# Landau levels on a negatively curved sheet: limits and scaling

## Model and result

A schwarzite-like carbon sheet is modelled here as a complete surface of constant Gaussian curvature $-1/R^2$, the hyperbolic plane. Its carriers are spinless electrons of charge $-e$ in one parabolic band of effective mass $m$. The field component normal to the surface has the same value $B>0$ everywhere. The Hamiltonian contains the kinetic energy on the surface and no further potential. Energies are measured from the band edge of the flat sheet.

Three combinations organise the problem:

$$E_R=\frac{\hbar^2}{2mR^2},\qquad \ell=\sqrt{\frac{\hbar}{eB}},\qquad b=\frac{eBR^2}{\hbar}=\frac{R^2}{\ell^2}.$$

The spectrum consists of discrete levels and a continuum:

$$E_n=E_R\,[\,b(2n+1)-n(n+1)\,],\qquad n=0,1,\dots,\quad n<b-\tfrac12,$$

$$E\ge E_c=E_R\left(b^2+\tfrac14\right).$$

## Dimensional analysis

The charge and the field enter the Hamiltonian as the product $eB$, with unit kg/s. An energy $E$ can therefore depend on $\hbar$, $m$, $eB$ and $R$. These five quantities involve three base dimensions, which leaves two dimensionless groups, $E/E_R$ and $b$. Hence

$$E=E_R\,f(b),$$

with one function $f$ for each level and one for the continuum edge.

The mass is absent from $b$. Changing $m$ rescales every energy by $1/m$ and leaves the number of levels and all energy ratios unchanged. The limits of small and large mass thus contain no crossover. The cyclotron energy is $\hbar\omega_c=\hbar eB/m=2bE_R$.

## Derivation through the Morse potential

Use half-plane coordinates with $y>0$ and $ds^2=R^2(dx^2+dy^2)/y^2$. The area element is $R^2\,dx\,dy/y^2$, so the potential $A_x=BR^2/y$, $A_y=0$ gives the uniform field $B$. The Hamiltonian is

$$H=E_R\,y^2\left[\left(-i\partial_x+\frac{b}{y}\right)^2-\partial_y^2\right].$$

Insert $\psi=e^{ikx}\sqrt{y}\,\chi(u)$ with $u=\ln y$. The factor $\sqrt y$ removes the first derivative and leaves a constant 1/4:

$$-\chi''+\left[(b+ke^u)^2+\tfrac14\right]\chi=\frac{E}{E_R}\chi .$$

For $k>0$ the potential lies above $b^2+1/4$ and binds nothing. For $k<0$ set $v=u+\ln|k|$. The potential becomes the Morse form $(b-e^v)^2+1/4$, which tends to $b^2+1/4$ as $v\to-\infty$. This limit is the continuum edge. The wave number has dropped out, so every bound level is degenerate in $k$.

For a bound state write $E/E_R=b^2+1/4-s^2$ with $s>0$, and let $z=2e^v$. The substitution $\chi=z^s e^{-z/2}w(z)$ gives Kummer's equation

$$z w''+(2s+1-z)w'+\left(b-s-\tfrac12\right)w=0.$$

Normalisability at $z\to0$ selects the regular solution. Normalisability at $z\to\infty$ requires that its series terminate, so $b-s-1/2=n$ with $n=0,1,\dots$. Then $w$ is the Laguerre polynomial $L_n^{(2s)}(z)$, and

$$s=b-n-\tfrac12>0,\qquad E_c-E_n=E_R\left(b-n-\tfrac12\right)^2.$$

Expanding the square gives the stated levels.

## Large $b$: wide radius or strong field

At fixed $n$, division by $\hbar\omega_c$ gives

$$E_n=\hbar\omega_c\left[n+\tfrac12-\frac{n(n+1)}{2b}\right].$$

The first two terms are the flat-sheet ladder. The curvature shift is $-E_R\,n(n+1)$: it is independent of $B$, scales as $R^{-2}$ and vanishes for $n=0$. Its magnitude relative to the flat level is

$$\delta_n=\frac{n(n+1)}{(2n+1)b}.$$

The spacing of neighbouring levels is

$$E_{n+1}-E_n=\hbar\omega_c\left(1-\frac{n+1}{b}\right)=2E_R(b-n-1).$$

Since level $n+1$ exists when $b>n+3/2$, this spacing exceeds $E_R$ for every pair of bound levels.

The flat limit also appears in the wave function. Near its minimum at $v=\ln b$, the Morse potential is $b^2(v-\ln b)^2+1/4$ to second order. The oscillator of this leading term has root-mean-square width $\sqrt{(n+1/2)/b}$ in $v$. A step $dv$ at fixed $x$ has length $R\,dv$, so the physical width is $\ell\sqrt{n+1/2}$, without $R$.

The continuum edge behaves differently. For large $b$ it is

$$E_c=\frac{e^2B^2R^2}{2m}+\frac{\hbar^2}{8mR^2},$$

where the second term is the correction, smaller than the first by the factor $1/(4b^2)$. At fixed $B$, the edge moves up as $R^2$ and leaves the flat ladder below it.

If $n$ grows together with $b$, the fixed-$n$ expansion must be replaced. With $X=(n+1/2)/b$ held between 0 and 1,

$$E_n=E_R\,b^2(2X-X^2)+\frac{E_R}{4}.$$

The leading term is the flat value $2E_Rb^2X$ times $1-X/2$. Curvature therefore changes the high levels at leading order, however large $b$ is.

## Small $b$: tight radius or weak field

For $b\le1/2$ there is no discrete level. The spectrum begins at

$$E_c=\frac{\hbar^2}{8mR^2}\left(1+4b^2\right).$$

The first term is the zero-field edge. The leading field correction is $e^2B^2R^2/(2m)$, quadratic in the field. At fixed $B$ and $R\to0$, the edge rises as $R^{-2}$.

The edge thus rises for both small and large $R$. At fixed $B$,

$$\frac{E_c}{\hbar\omega_c}=\frac12\left(b+\frac1{4b}\right),$$

which has its minimum at $b=1/2$, where $E_c=\hbar\omega_c/2$. This is the point beyond which the lowest level separates from the continuum.

## Near a threshold

Level $n$ appears when $b$ passes $n+1/2$. The corresponding field at fixed radius and radius at fixed field are

$$B_n=\frac{(2n+1)\hbar}{2eR^2},\qquad R_n=\ell\sqrt{n+\tfrac12}.$$

Just above threshold the binding depth is quadratic in the excess field:

$$E_c-E_n=\frac{e^2R^2}{2m}(B-B_n)^2.$$

Towards $v\to-\infty$ the probability density per unit $v$ falls as $e^{2sv}$. Its decay length along the surface is

$$\lambda_n=\frac{R}{2s}=\frac{\hbar}{2eR(B-B_n)},$$

which diverges at threshold. The energy shift relative to the flat ladder remains finite there:

$$\delta_n\to\frac{2n(n+1)}{(2n+1)^2}=\frac12\left[1-\frac1{(2n+1)^2}\right].$$

As $\delta_n$ decreases with $b$, curvature lowers each bound level by less than half of its flat value.

The plot below shows the continuum edge and the levels $n=0$ to 3 in units of $\hbar\omega_c$ as functions of $b$, which makes the curves independent of the mass. Each level separates smoothly from the edge at $b=n+1/2$; below that threshold no such level exists, and its curve simply follows the edge. The lowest level stays at its flat value, while the $n=1$ level rises towards the marked flat value from below.

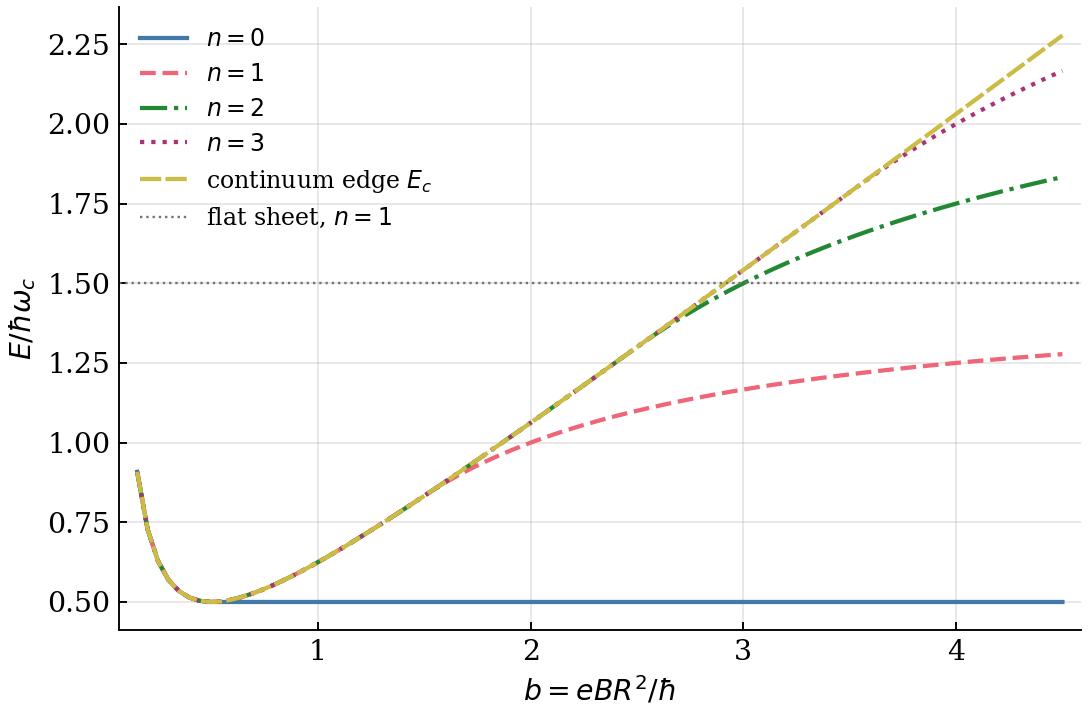

## How many electrons fit in a level

Normalise $\chi_n$ to one in $v$. Summing the probability densities over all $k<0$ gives the number of states per area,

$$\rho_n=\frac{1}{2\pi R^2}\int_{-\infty}^{\infty}e^v|\chi_n|^2\,dv=\frac{\langle e^v\rangle}{2\pi R^2}.$$

The Hellmann–Feynman theorem, applied to the derivative with respect to $b$, gives $2\langle b-e^v\rangle=2n+1$. Therefore

$$\rho_n=\frac{b-n-1/2}{2\pi R^2}=\frac{eB}{2\pi\hbar}-\frac{2n+1}{4\pi R^2}.$$

The first term is the flat-sheet density. The curvature correction has relative size $(2n+1)/(2b)$, and the capacity vanishes linearly at threshold. Unlike its energy, the capacity of the lowest level does depend on curvature.

## Crossover map

| Condition | Change of behaviour |
|---|---|
| $b=1/2$ | First discrete level; minimum of $E_c$ over $R$ at fixed $B$ |
| $b=n+1/2$ | Level $n$ meets the continuum |
| $b=2(n+1)$ | Spacing above level $n$ is half of $\hbar\omega_c$ |
| $b=n(n+1)/[(2n+1)\delta]$ | Shift of level $n\ge1$ equals a small chosen fraction $\delta$ |

The last condition refers to a bound level if $\delta<2n(n+1)/(2n+1)^2$.

## Numbers for nanometre radii

Take a normal field of 30 T and an assumed effective mass of 0.1 electron masses. All energies below belong to this model sheet. The magnetic length is 4.68 nm and the cyclotron energy is 34.7 meV. Three radii give:

| $R$ (nm) | $b$ | $E_R$ (meV) | $B_0$ (T) | $E_c$ (meV) | Discrete levels |
|---|---|---|---|---|---|
| 3 | 0.410 | 42.3 | 36.6 | 17.7 | 0 |
| 5 | 1.14 | 15.2 | 13.2 | 23.6 | 1 |
| 7 | 2.23 | 7.78 | 6.72 | 40.7 | 2 |

**Smallest radius.** The field lies below $B_0$, so the spectrum is purely continuous. Of its edge energy, 10.6 meV is the zero-field part and 7.12 meV is the field correction.

**Middle radius.** The single level lies at $\hbar\omega_c/2$, or 17.4 meV. Its depth below the continuum is 6.23 meV, which equals $k_BT$ at 72.3 K. Its tail length $\lambda_0$ is 3.91 nm. It holds 4.07 × 10¹¹ electrons per cm², compared with 7.25 × 10¹¹ per cm² for the flat sheet. A second level requires a field above $3B_0$, or 39.5 T.

**Largest radius.** The lowest level is again at 17.4 meV, since its energy does not contain $R$. The next level is at 36.5 meV, whereas the flat ladder gives 52.1 meV. Its depth below the continuum is 4.18 meV.

To limit the relative shift of the $n=1$ level to 10 %, the crossover condition requires $b\ge2/(3\delta)$. At the chosen field this means a radius of at least 12.1 nm. At the middle radius it means a field of at least 176 T.

For another sheet, first calculate $b$ from $B$ and $R$. It fixes the number of levels and their pattern. Then multiply by $E_R$, where the mass enters, to obtain the energies.